\section{Minimum peak oxide field for a prescribed program time}

A floating-gate cell is programmed by tunnelling a charge density $q$ through its oxide in a time $T$. The gate waveform sets how the oxide field varies during that time. This page proves that no waveform can keep the peak field below the value $E_*$ defined by $J(E_*)=q/T$, where $J(E)$ is the tunnelling current density. It then constructs the gate waveform that attains $E_*$: a voltage step followed by a linear ramp.

\subsection{Cell model and conventions}

The single-poly cell has one floating gate and two capacitors. The tunnel capacitor connects the floating gate to a grounded well through an oxide of thickness $t_{\mathrm{ox}}$. The coupling capacitor connects it to a control well at the gate voltage $V_G(t)$. All charges, currents and capacitances are divided by the area of the tunnel capacitor. The two capacitances in this normalisation are $c_T$ and $c_C$.

The premises are as follows.
\begin{enumerate}
\item Both capacitances are constant, and the floating gate has no capacitance to other nodes.
\item Charge reaches or leaves the floating gate through the tunnel oxide alone.
\item The oxide contains no charge, and flat-band offsets and voltage drops in the electrodes are zero. The oxide field is then uniform.
\item The current density depends on the instantaneous field alone. The function $J(E)$ is continuous and strictly increasing, with $J(0)=0$, and it takes the value $q/T$ at some field.
\item The gate waveform is bounded and piecewise continuous. At a jump it takes the value that holds just after the jump.
\end{enumerate}

Let $V_F$ be the floating-gate potential. The field is counted positive when it drives electrons onto the floating gate:
\begin{equation}
E=\frac{V_F}{t_{\mathrm{ox}}} .
\label{eq:field}
\end{equation}
$J$ is positive for the same direction of electron transfer. Let $n(t)$ be the magnitude of the stored electron charge density, so that the net charge density on the floating gate is $-n$. With $n(0)=q_0$,
\begin{equation}
n(t)=q_0+\int_0^t J\bigl(E(t')\bigr)\,dt' ,
\qquad
q=n(T)-q_0>0 .
\label{eq:charge}
\end{equation}

The net charge on the floating gate is the sum of the charges on its two capacitor plates:
\begin{equation}
-n=c_TV_F+c_C\,(V_F-V_G) .
\label{eq:balance}
\end{equation}
Collecting the terms in $V_F$ gives $(c_C+c_T)V_F=c_CV_G-n$. With \eqref{eq:field} this becomes
\begin{equation}
\kappa E=c_CV_G-n ,
\qquad
\kappa=(c_C+c_T)\,t_{\mathrm{ox}} .
\label{eq:kappa}
\end{equation}
A rising gate voltage raises the field, and stored electrons lower it.

The charge $q$ also fixes the threshold shift. Define the threshold as the gate voltage at which $V_F$ reaches a fixed read value. By \eqref{eq:balance}, keeping $V_F$ fixed while $n$ grows by $q$ requires $V_G$ to grow by
\begin{equation}
\Delta V=\frac{q}{c_C} .
\label{eq:shift}
\end{equation}

\subsection{The lower bound}

Define the peak field of a waveform as
\begin{equation}
E_{\mathrm{pk}}=\sup_{0\le t<T}E(t) .
\end{equation}
It is finite, because $V_G$ is bounded and $n$ is continuous on the closed interval from $0$ to $T$.

At each instant $E(t)\le E_{\mathrm{pk}}$. Since $J$ is increasing, $J(E(t))\le J(E_{\mathrm{pk}})$. Integration over the write time gives
\begin{equation}
q=\int_0^TJ\bigl(E(t)\bigr)\,dt\le T\,J(E_{\mathrm{pk}}) ,
\label{eq:integral}
\end{equation}
and therefore
\begin{equation}
J(E_{\mathrm{pk}})\ge\frac{q}{T}=J(E_*) .
\end{equation}
If $E_{\mathrm{pk}}$ were smaller than $E_*$, strict monotonicity would give $J(E_{\mathrm{pk}})<J(E_*)$, a contradiction. Hence
\begin{equation}
\boxed{\,E_{\mathrm{pk}}\ge E_* ,\qquad J(E_*)=\frac{q}{T}\,}
\label{eq:bound}
\end{equation}

The argument does not use the sign of $E(t)$, so it covers waveforms that reverse the field for part of the time. It also bounds the peak magnitude, because $\sup|E|\ge\sup E$.

Interrupting the write raises the bound. Suppose the field is positive for a total time $\theta T$ with $0<\theta<1$. In the remaining time $J\le0$, so $q\le\theta T\,J(E_{\mathrm{pk}})$. The peak field must then reach at least the field at which $J=q/(\theta T)$, which is larger than $E_*$.

\subsection{Equality requires constant current}

Suppose that $E_{\mathrm{pk}}=E_*$. Then $J(E_*)-J(E(t))\ge0$ at each instant, and its integral is
\begin{equation}
\int_0^T\bigl[J(E_*)-J(E(t))\bigr]dt=T\,\frac{q}{T}-q=0 .
\label{eq:zero}
\end{equation}
By premise 5 and the continuity of $n$, the field is continuous from the right. If the integrand were positive at some instant, it would stay positive for a short interval afterwards, and the integral would be positive. The integrand is therefore zero for all $0\le t<T$. Strict monotonicity turns equal currents into equal fields:
\begin{equation}
E(t)=E_* ,\qquad J(E(t))=\frac{q}{T}\qquad(0\le t<T) .
\label{eq:constant}
\end{equation}
Conversely, a field held at $E_*$ transfers $T\,J(E_*)=q$ and has the peak $E_*$. Equality in \eqref{eq:bound} thus holds if and only if the current is constant.

\subsection{The gate waveform that attains the bound}

At constant current, \eqref{eq:charge} gives $n(t)=q_0+qt/T$. Inserting this and $E=E_*$ into \eqref{eq:kappa} determines the gate voltage:
\begin{equation}
V_G(t)=V_0+rt ,
\qquad
V_0=\frac{\kappa E_*+q_0}{c_C} ,
\qquad
r=\frac{q}{c_CT} .
\label{eq:ramp}
\end{equation}
The gate steps to the pre-bias $V_0$ at $t=0$ and then rises linearly. By \eqref{eq:shift}, $rT=\Delta V$, so the ramp rises by the threshold shift it writes.

In operation the gate voltage is imposed and the current responds. It remains to show that the ramp \eqref{eq:ramp} produces the constant current and no other solution. Differentiating \eqref{eq:kappa} and using $dn/dt=J(E)$ gives
\begin{equation}
\kappa\frac{dE}{dt}=c_C\frac{dV_G}{dt}-J(E) .
\label{eq:ode}
\end{equation}
For the ramp, $c_C\,dV_G/dt=q/T=J(E_*)$. Let $w=E-E_*$. Multiplying \eqref{eq:ode} by $w$ yields
\begin{equation}
\frac{\kappa}{2}\frac{d(w^2)}{dt}
=-\,(E-E_*)\,\bigl[J(E)-J(E_*)\bigr]\le0 .
\label{eq:lyapunov}
\end{equation}
The product on the right is non-negative before the minus sign, because $J$ is increasing. At the start, \eqref{eq:kappa} gives $E(0)=(c_CV_0-q_0)/\kappa=E_*$, so $w(0)=0$. Since $w^2$ cannot grow, $w=0$ throughout the write.

The same inequality shows what the pre-bias does. Let the ramp keep its slope $r$ but start from $V_0+\varepsilon$. Then $w(0)=c_C\varepsilon/\kappa$. The magnitude $|w|$ cannot grow, and if $w$ reaches zero it stays there, so $w$ does not change sign.
\begin{itemize}
\item For $\varepsilon>0$ the peak field is $E_*+c_C\varepsilon/\kappa$, reached at $t=0$, and the transferred charge exceeds $q$.
\item For $\varepsilon<0$ the current starts below $q/T$ and does not exceed it later. The transferred charge is smaller than $q$.
\end{itemize}

\subsection{Explicit field for Fowler--Nordheim tunnelling}

Take the Fowler--Nordheim form with positive coefficients $A$ and $B$,
\begin{equation}
J(E)=AE^2e^{-B/E}\quad(E>0) ,
\label{eq:fn}
\end{equation}
continued by $J(0)=0$ and $J(-E)=-J(E)$. Its derivative for $E>0$ is
\begin{equation}
\frac{dJ}{dE}=A\,(2E+B)\,e^{-B/E}>0 ,
\end{equation}
so premise 4 is met. To solve $J(E_*)=q/T$, set $x=B/E_*$. Then
\begin{equation}
x^2e^x=\frac{AB^2T}{q} .
\end{equation}
Taking the positive square root and dividing by 2 gives
\begin{equation}
\frac{x}{2}\,e^{x/2}=\frac{B}{2}\sqrt{\frac{AT}{q}} .
\end{equation}
The Lambert function $W$ is defined by $W(z)e^{W(z)}=z$, with $W(z)>0$ for $z>0$. Hence
\begin{equation}
E_*=\frac{B}{2\,W\!\left(\dfrac{B}{2}\sqrt{\dfrac{AT}{q}}\right)} .
\label{eq:lambert}
\end{equation}

The effect of the write time follows by differentiating $\ln J(E_*)=\ln q-\ln T$ at fixed $q$. Since $d\ln J/dE=(2E+B)/E^2$,
\begin{equation}
\frac{dE_*}{d\ln T}=-\frac{E_*^2}{B+2E_*} .
\label{eq:time}
\end{equation}
A longer write lowers the minimum peak field.

\subsection{Comparison with a square pulse}

Let the gate instead step to a constant voltage $V_s$, and let $E_s>0$ be the field just after the step. Equation \eqref{eq:ode} becomes $\kappa\,dE/dt=-J(E)$. The field falls as electrons accumulate, so its peak is $E_s$. With \eqref{eq:fn},
\begin{equation}
\frac{d}{dt}e^{B/E}
=-\frac{B}{E^2}e^{B/E}\frac{dE}{dt}
=\frac{B}{E^2}e^{B/E}\,\frac{AE^2e^{-B/E}}{\kappa}
=\frac{AB}{\kappa} .
\end{equation}
The right-hand side is constant, and integration gives
\begin{equation}
e^{B/E(t)}=e^{B/E_s}+\frac{ABt}{\kappa} .
\label{eq:decay}
\end{equation}
At constant gate voltage, \eqref{eq:kappa} gives $q=\kappa\,[E_s-E(T)]$. Substituting $E(T)=E_s-q/\kappa$ into \eqref{eq:decay} leaves one equation for the peak field:
\begin{equation}
\frac{B}{E_s-q/\kappa}=\ln\!\left(e^{B/E_s}+\frac{ABT}{\kappa}\right) .
\label{eq:square}
\end{equation}
Its solution with $E_s>q/\kappa$ is unique. The write time fixes $\int_{E(T)}^{E_s}dE/J(E)=T/\kappa$. Hence $dE(T)/dE_s=J(E(T))/J(E_s)<1$, and the transferred charge increases strictly with $E_s$.

The two waveforms also differ in their final gate voltage. By \eqref{eq:kappa}, the final value is $[\kappa E(T)+q_0+q]/c_C$ in both cases, where $E(T)$ is the field just before the gate is switched off. In the square pulse the current falls strictly, so its last value lies below its mean $q/T$, and its final field lies below $E_*$. The ramp therefore has the lower peak field and ends at the higher gate voltage.

\subsection{Illustration: a slow write of an analogue cell}

An analogue single-poly cell is to be shifted by $\Delta V=$ 2 V in $T=$ 1 s, starting from a neutral floating gate, $q_0=0$. The model cell has these assumed parameters:
\begin{itemize}
\item oxide thickness 7 nm and relative permittivity $\varepsilon_r=$ 4, the same for both capacitors;
\item ratio of coupling area to tunnel area $a=$ 9;
\item tunnelling coefficients $A=$ 10⁻⁶ A/V$^2$ and $B=$ 25 V/nm, the same for both oxides.
\end{itemize}
The results below belong to this model.

The capacitances are $c_T=\varepsilon_r\varepsilon_0/t_{\mathrm{ox}}$ and $c_C=a\,c_T$. Equation \eqref{eq:shift} gives the charge density $q=c_C\Delta V=$ 0.0911 C/m$^2$. The constant current density is $q/T=$ 0.0911 A/m$^2$. From \eqref{eq:lambert}, the minimum peak field is

\begin{center}
$E_*=$ 0.842 V/nm.
\end{center}

The waveform \eqref{eq:ramp} steps to $V_0=$ 6.55 V, rises at 2 V/s and ends at 8.55 V. A square pulse that writes the same charge in the same time has, by \eqref{eq:square}, the peak field $E_s=$ 1.04 V/nm at a gate voltage of 8.10 V. The ramp lowers the peak field by 0.199 V/nm and ends at a gate voltage higher by 0.453 V.

The plot below shows the oxide field during the write for both waveforms, with $\Delta V=$ 2 V and $T=$ 1 s, on a logarithmic time axis. The square pulse starts at its peak field and falls below $E_*$ before the write ends, while the ramp holds the field at $E_*$ throughout.

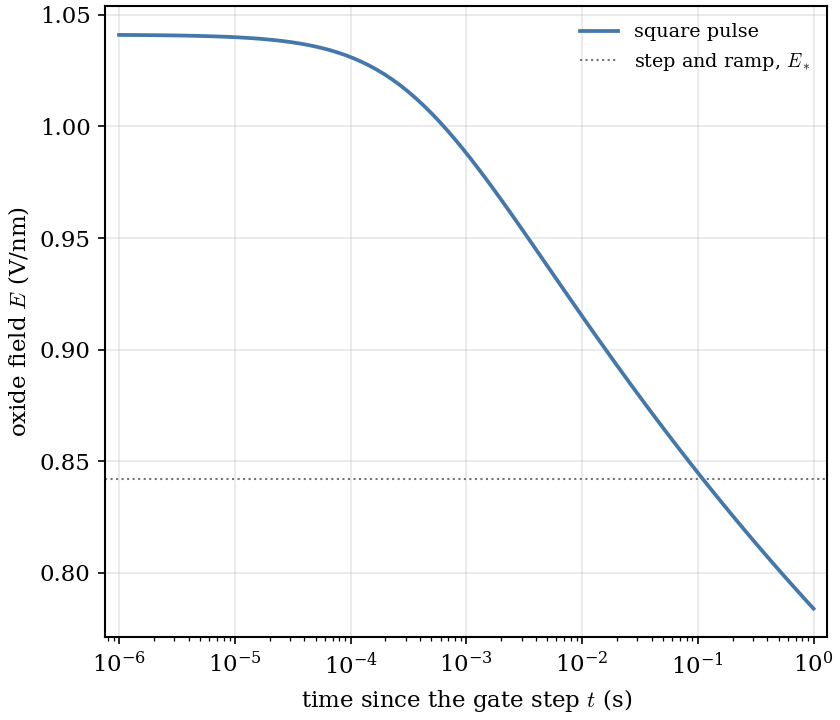

Shortening the write to 0.100 s at the same charge would raise the minimum peak field to 0.908 V/nm.

Premise 2 can be checked within the model. During the ramp $V_F$ is constant and $V_G$ rises, so the field in the coupling oxide is largest at the end, where it is 0.379 V/nm. Applying \eqref{eq:fn} to that oxide at this field for the whole write, and multiplying by the area ratio, bounds the charge it would pass. The bound is a fraction 3.4 × 10⁻¹⁶ of $q$. In the square pulse the final coupling-oxide field is the largest too, because $V_F$ falls at constant $V_G$, and it is smaller than in the ramp. The same bound therefore covers both waveforms.